## Holding voltage and on-resistance from a capacitive snapback

A Si–Te selector is connected through a cable represented by a lumped capacitance $C$. The source supplies no current during the discharge, and inductance is set to zero. At $t=0$ the selector switches instantaneously at the threshold voltage $V_{th}$ to the on branch

$$V=V_h+IR_{on},\qquad V_{th}>V_h>0,\quad R_{on}>0,$$

and follows it until the current has decayed to zero. Current into the selector is positive, so $I=-C\,dV/dt$.

### Data

The values below are made up for this exercise and rounded as readings would be. The energy $E$ is the integral of $VI$ over the whole discharge, and $I_p$ is the peak current. The standard uncertainties $u$ belong to independent errors.

| Quantity | Value | $u$ |
|---|---:|---:|
| $V_{th}$ (V) | 1.50 | 0.01 |
| $C$ (pF) | 10 | 0.1 |
| $E$ (pJ) | 9.4 | 0.1 |
| $I_p$ (mA) | 0.90 | 0.02 |

**Problem.** Infer $V_h$ and $R_{on}$ with their uncertainties.

### Forward model

Inserting the on branch into $I=-C\,dV/dt$ gives $R_{on}C\,dV/dt=-(V-V_h)$. With $V(0)=V_{th}$,

$$V=V_h+(V_{th}-V_h)e^{-t/(R_{on}C)},\qquad I=\frac{V_{th}-V_h}{R_{on}}e^{-t/(R_{on}C)}.$$

The current decreases with time, so its peak is at $t=0$. The voltage tends to $V_h$, which fixes the energy received by the selector:

$$I_p=\frac{V_{th}-V_h}{R_{on}},\qquad E=-C\int_{V_{th}}^{V_h}V\,dV=\frac C2\left(V_{th}^2-V_h^2\right).$$

The energy does not contain $R_{on}$. It therefore determines $V_h$ first, and the peak current then determines $R_{on}$.

### Inversion

Taking the positive root,

$$V_h=\sqrt{V_{th}^2-\frac{2E}{C}},\qquad R_{on}=\frac{V_{th}-V_h}{I_p}.$$

The data give $V_h$ = 0.608 V and $R_{on}$ = 991 Ω.

### Propagation of errors

Differentiating $V_h^2=V_{th}^2-2E/C$ gives, to first order,

$$\delta V_h=\frac{V_{th}}{V_h}\,\delta V_{th}-\frac{\delta E}{CV_h}+\frac{E}{C^2V_h}\,\delta C.$$

For the resistance, $\delta R_{on}=(\delta V_{th}-\delta V_h)/I_p-R_{on}\,\delta I_p/I_p$. Substituting $\delta V_h$ and using $(V_{th}-V_h)/I_p=R_{on}$,

$$\delta R_{on}=-\frac{R_{on}}{V_h}\,\delta V_{th}+\frac{\delta E}{CV_hI_p}-\frac{E}{C^2V_hI_p}\,\delta C-\frac{R_{on}}{I_p}\,\delta I_p.$$

Raising each datum by its standard uncertainty produces these first-order shifts:

| Datum raised | $\delta V_h$ (mV) | $\delta R_{on}$ (Ω) |
|---|---:|---:|
| $V_{th}$ | 24.7 | −16.3 |
| $E$ | −16.4 | 18.3 |
| $C$ | 15.5 | −17.2 |
| $I_p$ | 0 | −22.0 |

Because the errors are independent, the squares of the entries in each column add to the variance. The standard uncertainties are 0.033 V for $V_h$ and 37 Ω for $R_{on}$. The threshold reading contributes most to the first, and the peak current contributes most to the second.

How far from the measured energy does the first-order shift in $V_h$ remain a good approximation? The plot compares the exact inversion with its tangent at the reading $E$ = 9.4 pJ, with $V_{th}$ = 1.50 V and $C$ = 10 pF held fixed. The two nearly coincide close to the reading, where the standard uncertainty is 0.1 pJ, but at higher energies the exact $V_h$ drops ever more steeply below the tangent.

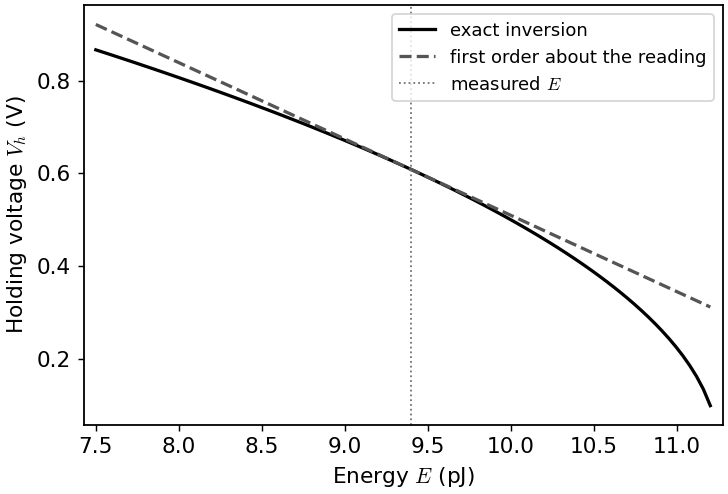

The inferred $V_h$ shares the error of $V_{th}$, with first-order covariance $(V_{th}/V_h)\,u^2(V_{th})>0$. This covariance reduces the variance of $V_{th}-V_h$, so treating the two voltages as independent would overstate the uncertainty of $R_{on}$.